# Two-pulse electron spin echo modulation from one spin-1/2 nucleus

### Problem 1: Two precession axes

**Lecturer:** An electron spin $S=1/2$ is coupled to one nuclear spin $I=1/2$. Energies are divided by $\hbar$, so all coefficients are angular frequencies. In the frame rotating with the microwave field,

$$H=\Omega S_z+\omega_I I_z+A S_zI_z+B S_zI_x ,\qquad \omega_I>0,\; B\neq 0 .$$

The high-field premise is that terms with $S_x$ and $S_y$ are dropped. The $x$ axis is chosen along the transverse part of the hyperfine field. Find the nuclear precession frequencies and the angle between the precession axes.

**Student:** Why "axes"? There is one nucleus in one static field.

**Lecturer:** $S_z$ commutes with $H$, so we may insert its eigenvalues. Call the state with $m_S=+1/2$ $\alpha$ and the other $\beta$. The nuclear parts are

$$H_\alpha=\left(\omega_I+\tfrac A2\right)I_z+\tfrac B2 I_x,\qquad
H_\beta=\left(\omega_I-\tfrac A2\right)I_z-\tfrac B2 I_x .$$

Each has the form $\omega_j\,\mathbf n_j\cdot\mathbf I$ with a unit vector $\mathbf n_j$, where

$$\omega_{\alpha}=\sqrt{\left(\omega_I+\tfrac A2\right)^2+\tfrac{B^2}{4}},\qquad
\omega_{\beta}=\sqrt{\left(\omega_I-\tfrac A2\right)^2+\tfrac{B^2}{4}} .$$

The transverse fields have opposite signs, so the axes differ.

**Student:** Then the angle $\theta$ follows from the dot product:

$$\cos\theta=\mathbf n_\alpha\cdot\mathbf n_\beta=\frac{\omega_I^2-(A^2+B^2)/4}{\omega_\alpha\omega_\beta}.$$

**Lecturer:** And the cross product gives its sine. The two terms containing $AB$ cancel:

$$\left(\omega_I+\tfrac A2\right)\left(-\tfrac B2\right)-\tfrac B2\left(\omega_I-\tfrac A2\right)=-B\omega_I .$$

Hence the modulation depth parameter is

$$k\equiv\sin^2\theta=\left(\frac{B\,\omega_I}{\omega_\alpha\omega_\beta}\right)^2,\qquad 0<k\le 1 .$$

### Problem 2: The echo as a trace

**Lecturer:** Apply the sequence $\pi/2-\tau-\pi-\tau-$echo. The pulses are ideal: they are instantaneous and rotate the electron spin without touching the nucleus. The nucleus starts unpolarized, and relaxation is left out. Express the echo amplitude $V(\tau)$, normalized to $V(0)=1$, by nuclear operators.

**Student:** The $\pi$ pulse refocuses everything. I say $V=1$.

**Lecturer:** Test that claim on the coherence $|\alpha\rangle\langle\beta|$, which the first pulse creates together with its adjoint. Its nuclear factor is the identity. Let $U_j=e^{-iH_j\tau}$. The steps are:

1. After the first delay the term is $e^{-i\Omega\tau}\,|\alpha\rangle\langle\beta|\,U_\alpha U_\beta^\dagger$.
2. The $\pi$ pulse exchanges $\alpha$ and $\beta$, apart from a constant phase that the normalization removes: $e^{-i\Omega\tau}\,|\beta\rangle\langle\alpha|\,U_\alpha U_\beta^\dagger$.
3. The second delay multiplies by $e^{+i\Omega\tau}$, by $U_\beta$ on the left and by $U_\alpha^\dagger$ on the right.

**Student:** So $\Omega$ does cancel.

**Lecturer:** It does, and the nuclear operators remain. Detection traces over the nucleus, and the adjoint coherence adds the complex conjugate:

$$V(\tau)=\tfrac12\,\mathrm{Re}\,\mathrm{Tr}\left[U_\beta U_\alpha U_\beta^\dagger U_\alpha^\dagger\right].$$

If $U_\alpha$ and $U_\beta$ commuted, the product would be the identity and your claim would hold. Rotations about different axes do not commute in general.

### Problem 3: The closed formula

**Lecturer:** Evaluate the trace.

**Student:** Four matrix products? There must be a shorter way.

**Lecturer:** Read the first three factors as one rotated operator. With $\mathbf I=\boldsymbol\sigma/2$,

$$U_\alpha=\cos\tfrac{\omega_\alpha\tau}{2}-i\sin\tfrac{\omega_\alpha\tau}{2}\;\mathbf n_\alpha\cdot\boldsymbol\sigma .$$

Conjugation by $U_\beta$ turns $\mathbf n_\alpha$ about $\mathbf n_\beta$ through the angle $\omega_\beta\tau$. Call the result $\mathbf n'$. Since $\tfrac12\mathrm{Tr}[(\mathbf n'\cdot\boldsymbol\sigma)(\mathbf n_\alpha\cdot\boldsymbol\sigma)]=\mathbf n'\cdot\mathbf n_\alpha$ and single Pauli matrices have no trace,

$$V=\cos^2\tfrac{\omega_\alpha\tau}{2}+\sin^2\tfrac{\omega_\alpha\tau}{2}\;\mathbf n'\cdot\mathbf n_\alpha .$$

**Student:** The part of $\mathbf n_\alpha$ along $\mathbf n_\beta$ has length $|\cos\theta|$ and stays. The perpendicular part has length $\sin\theta$ and turns. So

$$\mathbf n'\cdot\mathbf n_\alpha=\cos^2\theta+\sin^2\theta\cos\omega_\beta\tau
=1-2k\sin^2\tfrac{\omega_\beta\tau}{2}.$$

**Lecturer:** Insert it, and the squared cosine and sine add to one:

$$\boxed{V(\tau)=1-2k\,\sin^2\frac{\omega_\alpha\tau}{2}\,\sin^2\frac{\omega_\beta\tau}{2}}$$

This is the Mims formula for $S=1/2$, $I=1/2$ under the stated premises.

### Problem 4: Signs of the peaks

**Lecturer:** Find the signs and amplitudes of the lines in the cosine spectrum over $\tau$. A term $c\cos\omega\tau$ counts as a peak of amplitude $c$ at $\omega$. Assume that the four frequencies found below are different and nonzero.

**Student:** The formula subtracts a nonnegative product from one. Every peak must then be negative.

**Lecturer:** Expand before you assign signs. From $2\sin^2(x/2)=1-\cos x$,

$$V=1-\frac k2\left(1-\cos\omega_\alpha\tau\right)\left(1-\cos\omega_\beta\tau\right).$$

The product of cosines splits into a sum and a difference frequency:

$$V=1-\frac k4\Big[2-2\cos\omega_\alpha\tau-2\cos\omega_\beta\tau+\cos(\omega_\alpha+\omega_\beta)\tau+\cos(\omega_\alpha-\omega_\beta)\tau\Big].$$

**Student:** So the basic peaks at $\omega_\alpha$ and $\omega_\beta$ have amplitude $+k/2$. The combination peaks at $\omega_\alpha+\omega_\beta$ and $|\omega_\alpha-\omega_\beta|$ have $-k/4$. Where did my negative sign go?

**Lecturer:** Into the constant term $1-k/2$. At $\tau=0$ the terms add to

$$1-\tfrac k2+2\cdot\tfrac k2-2\cdot\tfrac k4=1 .$$

The basic cosines add $k$ to the constant term, and the combination cosines subtract $k/2$.

### Problem 5: $^{183}\mathrm{W}$ near an electron spin in a $\mathrm{WS_2}$ channel

**Lecturer:** Take a model of a localized electron in a two-dimensional $\mathrm{WS_2}$ channel. The electron is treated as an effective $S=1/2$, coupled to a $^{183}\mathrm{W}$ nucleus with $I=1/2$ at one neighbouring site. The assumed parameters are:

- nuclear Larmor frequency $\omega_I/2\pi=$ 0.6 MHz
- secular coupling $A/2\pi=$ 0.3 MHz
- transverse coupling $B/2\pi=$ 0.2 MHz

Find the spectrum and the echo amplitude at $\tau=$ 800 ns.

**Student:** Problem 1 gives $\omega_\alpha/2\pi=$ 0.757 MHz and $\omega_\beta/2\pi=$ 0.461 MHz. The depth parameter is $k=$ 0.118. From Problem 4:

| Peak | Frequency (MHz) | Amplitude |
|---|---:|---:|
| $\omega_\alpha$ | 0.757 | 0.0592 |
| $\omega_\beta$ | 0.461 | 0.0592 |
| $\omega_\alpha+\omega_\beta$ | 1.22 | −0.0296 |
| $\omega_\alpha-\omega_\beta$ | 0.296 | −0.0296 |

The boxed formula gives $V=$ 0.822 at the stated delay. But you gave every electron a $^{183}\mathrm{W}$ neighbour. What if some sites hold a tungsten isotope without nuclear spin?

**Lecturer:** Then average over the centres. Let a fraction $p$ have the $^{183}\mathrm{W}$ nucleus at this site, and let the rest have no coupled nucleus. The latter contribute $V=1$, so

$$\overline V=(1-p)+pV=1-2pk\sin^2\frac{\omega_\alpha\tau}{2}\sin^2\frac{\omega_\beta\tau}{2}.$$

For an assumed $p=$ 0.15, the echo amplitude becomes 0.973. All four peak amplitudes are multiplied by $p$, so their signs and ratios stay as in the table.

**Student:** I would still raise the static field to get deeper modulation. $\omega_I$ stands in the numerator of $k$.

**Lecturer:** It also enters both frequencies in the denominator. Double the field, keep $A$ and $B$, and $\omega_I$ doubles. The model's $k$ falls from 0.118 to 0.0283.

**Student:** Then where is $k$ largest?

**Lecturer:** Since $k=\sin^2\theta$, it reaches one when the axes are perpendicular. Setting $\cos\theta=0$ in Problem 1 gives

$$\omega_I=\tfrac12\sqrt{A^2+B^2}.$$

With the same couplings and the high-field premise kept, this is $\omega_I/2\pi=$ 0.180 MHz. It lies below the Larmor frequency of the model, so here a lower field leads to the deepest modulation.

The depth parameter $k$ climbs steeply to one and then falls more gradually as the nuclear Larmor frequency grows. It is plotted against $\omega_I/2\pi$ with the couplings held at $A/2\pi=$ 0.3 MHz and $B/2\pi=$ 0.2 MHz. The model and its doubled field both lie on the falling side, which is why raising the field there makes the modulation shallower.

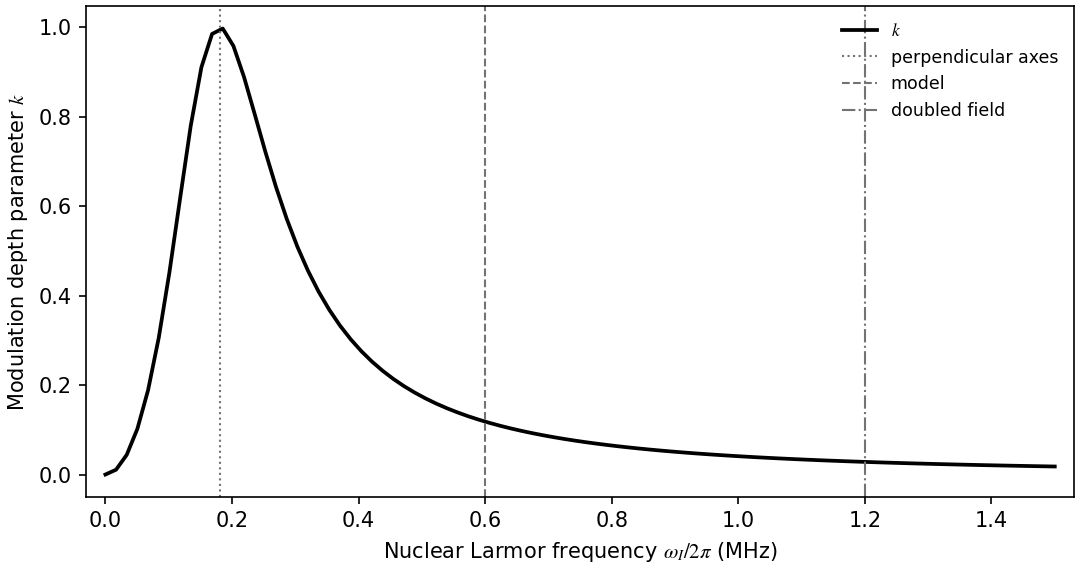

